# Moisture threshold for saturated vapour in polymer voids

I want the water vapour pressure inside the voids of a polymer film as a function of its moisture content, and the content at which liquid water first appears in the voids.

## Premises and conventions

- $C$ is the mass of water per unit film volume, and $f$ is the void volume per unit film volume. Both refer to the whole film, polymer plus voids.
- All the water resides in the voids, and none is dissolved in the polymer. The total $C$ is conserved.
- The voids are rigid, so $f$ is fixed. They contain water and no other gas.
- The film has one temperature $T$, and the vapour in all voids has one density $\rho$.
- The vapour is an ideal gas of molar mass $M_w$, with absolute pressure $p=\rho RT/M_w$.
- The liquid is incompressible with density $\rho_l$. Interfacial energies and adsorption on the void walls are left out, so the liquid and the vapour have the same pressure.
- $p_{sat}(T)$ is the pressure at which liquid and vapour coexist across a flat interface. The corresponding vapour density is

$$\rho_s=\frac{M_w\,p_{sat}}{RT},\qquad \rho_s<\rho_l .$$

- The water would not fill the voids even if all of it were liquid: $0<C<f\rho_l$.

If the moisture content is quoted instead as a mass $C'$ per volume of solid polymer, then $C=(1-f)C'$, because the solid takes up the fraction $1-f$ of the film.

I abbreviate $w=RT/M_w$, so that $p=w\rho$ and $p_{sat}=w\rho_s$.

## Free energy of the water

Let $L$ be the mass of liquid per unit film volume. The vapour then has mass $C-L$. The liquid occupies the volume $L/\rho_l$, which leaves $f-L/\rho_l$ for the vapour. Its density is therefore

$$\rho(L)=\frac{C-L}{f-L/\rho_l}. \tag{1}$$

Temperature, void volume and water mass are all fixed, so equilibrium is the minimum of the Helmholtz energy over $0\le L\le C$. I need the specific Helmholtz energy of each phase.

**Vapour.** At constant temperature $da=-p\,dv$ with $v=1/\rho$, so

$$da_g=\frac{p}{\rho^2}\,d\rho=w\,\frac{d\rho}{\rho}.$$

Integrating from the saturated state, where $a_g=a_s$, gives

$$a_g(\rho)=a_s+w\ln\frac{\rho}{\rho_s}. \tag{2}$$

**Liquid.** Its specific volume is fixed, so at constant temperature its specific Helmholtz energy $a_l$ is a constant. Coexistence at $p_{sat}$ requires equal specific Gibbs energies $a+p/\rho$ in the two phases:

$$a_l+\frac{w\rho_s}{\rho_l}=a_s+w
\quad\Longrightarrow\quad
a_l=a_s+w\left(1-\frac{\rho_s}{\rho_l}\right). \tag{3}$$

The Helmholtz energy of the water per unit film volume is then

$$A(L)=L\,a_l+(C-L)\left[a_s+w\ln\frac{\rho(L)}{\rho_s}\right]. \tag{4}$$

## Slope of the free energy

Differentiating (4) gives

$$\frac{dA}{dL}=a_l-a_s-w\ln\frac{\rho}{\rho_s}+(C-L)\,w\,\frac{d\ln\rho}{dL}.$$

From (1),

$$\frac{d\ln\rho}{dL}=-\frac{1}{C-L}+\frac{1/\rho_l}{f-L/\rho_l}.$$

Multiplying by $C-L$ and using (1) once more turns this into

$$(C-L)\frac{d\ln\rho}{dL}=-1+\frac{\rho}{\rho_l}.$$

I insert this and $a_l-a_s$ from (3). The two terms $\pm w$ cancel, and what remains is

$$\frac{dA}{dL}=-w\,h(\rho),\qquad
h(\rho)=\ln\frac{\rho}{\rho_s}-\frac{\rho-\rho_s}{\rho_l}. \tag{5}$$

Two monotonicity statements fix the sign of this slope.

First, $h(\rho_s)=0$ and

$$h'(\rho)=\frac1\rho-\frac1{\rho_l}>0\quad\text{for }0<\rho<\rho_l .$$

In this range $h$ therefore has the sign of $\rho-\rho_s$.

Second, differentiating (1) directly gives

$$\frac{d\rho}{dL}=-\frac{f-C/\rho_l}{(f-L/\rho_l)^2}<0, \tag{6}$$

because $C<f\rho_l$. The vapour density thus falls steadily from $\rho(0)=C/f$, which is below $\rho_l$, towards zero as $L\to C$. It stays inside the range where the sign of $h$ is known.

## The two regimes

**Case $C/f\le\rho_s$.** By (6), $\rho<\rho_s$ for every $L>0$. Then $h<0$ and $dA/dL>0$, so $A$ rises as soon as any liquid forms. The minimum lies at $L=0$: all the water is vapour, with density $C/f$ and pressure

$$p=\frac{C\,RT}{f\,M_w}\le p_{sat}.$$

**Case $C/f>\rho_s$.** At $L=0$ the density exceeds $\rho_s$, so $dA/dL<0$ and condensation lowers $A$. As $L$ grows, $\rho$ falls through $\rho_s$ once, and there the slope changes from negative to positive. The minimum is at $\rho=\rho_s$, hence

$$p=w\rho_s=p_{sat}.$$

The amount of liquid follows from setting $\rho=\rho_s$ in (1), which gives $C-L=\rho_s f-\rho_sL/\rho_l$, or

$$L=\frac{C-f\rho_s}{1-\rho_s/\rho_l}. \tag{7}$$

This is positive because $C>f\rho_s$. It is also below $C$, since $L<C$ is equivalent to $C<f\rho_l$.

## Result

The cases meet at $C=f\rho_s$. This is the threshold

$$\boxed{C_c=\frac{f\,M_w\,p_{sat}(T)}{RT}}$$

In the first case $CRT/(fM_w)\le p_{sat}$, and in the second $CRT/(fM_w)>p_{sat}$. The equilibrium pressure is therefore the smaller of the two expressions:

$$\boxed{p=\min\left[p_{sat}(T),\ \frac{C\,RT}{f\,M_w}\right]=p_{sat}\,\min\left[1,\frac{C}{C_c}\right],\qquad 0<C<f\rho_l}$$

Liquid coexists with vapour for $C_c<C<f\rho_l$. At $C=C_c$ the vapour is saturated, but (7) gives $L=0$.

The liquid density does not enter $C_c$, although the volume of the liquid was kept throughout. It enters the amount of liquid (7) and the upper end of the coexistence range. Below the threshold, extra moisture raises the pressure in proportion to $C$. Above it, extra moisture adds liquid at constant pressure.

## Illustration: a die-attach film at reflow temperature

I take a model die-attach film with 3 percent voids at 260 °C, which is 260 + 273.15 = 533.15 K. The molecular mass of water is 18.015 amu, and $M_w$ is this mass times the Avogadro constant. For the model I assume a saturation pressure of 4.7 MPa and a liquid density of 800 kg/m³ at this temperature.

The saturated vapour density is

$$\rho_s=\frac{M_wp_{sat}}{RT}=19.1\ \text{kg/m}^3,$$

and the threshold is

$$C_c=f\rho_s=0.573\ \text{kg/m}^3 .$$

The voids would be full of liquid at $f\rho_l=24$ kg/m³. I compare two moisture contents below this limit, one on each side of the threshold.

| $C$ (kg/m³) | $CRT/(fM_w)$ (MPa) | $p$ (MPa) | State of the water |
|---|---|---|---|
| 0.3 | 2.46 | 2.46 | vapour |
| 3 | 24.6 | 4.70 | vapour and liquid |

In the wetter film, (7) gives 2.49 kg/m³ of liquid, which occupies 10.4 percent of the void volume. The rest of the void volume holds saturated vapour. For this model film, the moisture content that separates unsaturated from saturated voids is $C_c=0.573$ kg of water per cubic metre of film.

The plot below shows the equilibrium pressure in this film against its moisture content, at 3 percent voids and 260 °C, together with the pressure the water would have if all of it stayed vapour. The two curves coincide up to $C_c$. Beyond it the equilibrium pressure stays at $p_{sat}$, while the all-vapour expression keeps rising.

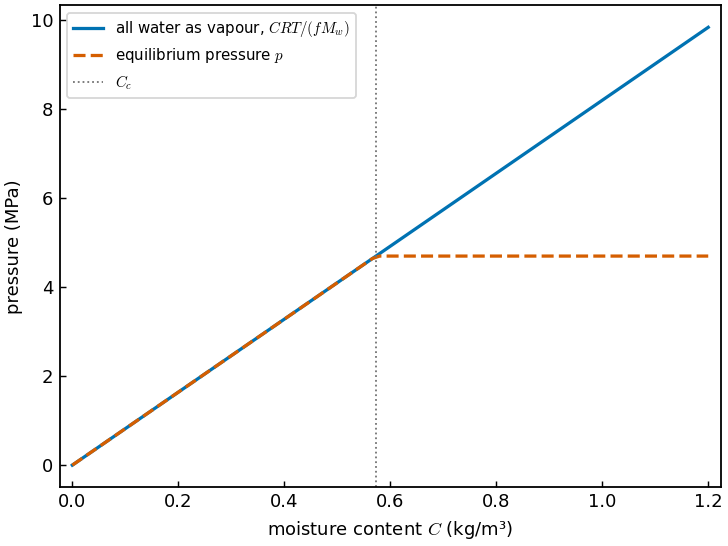

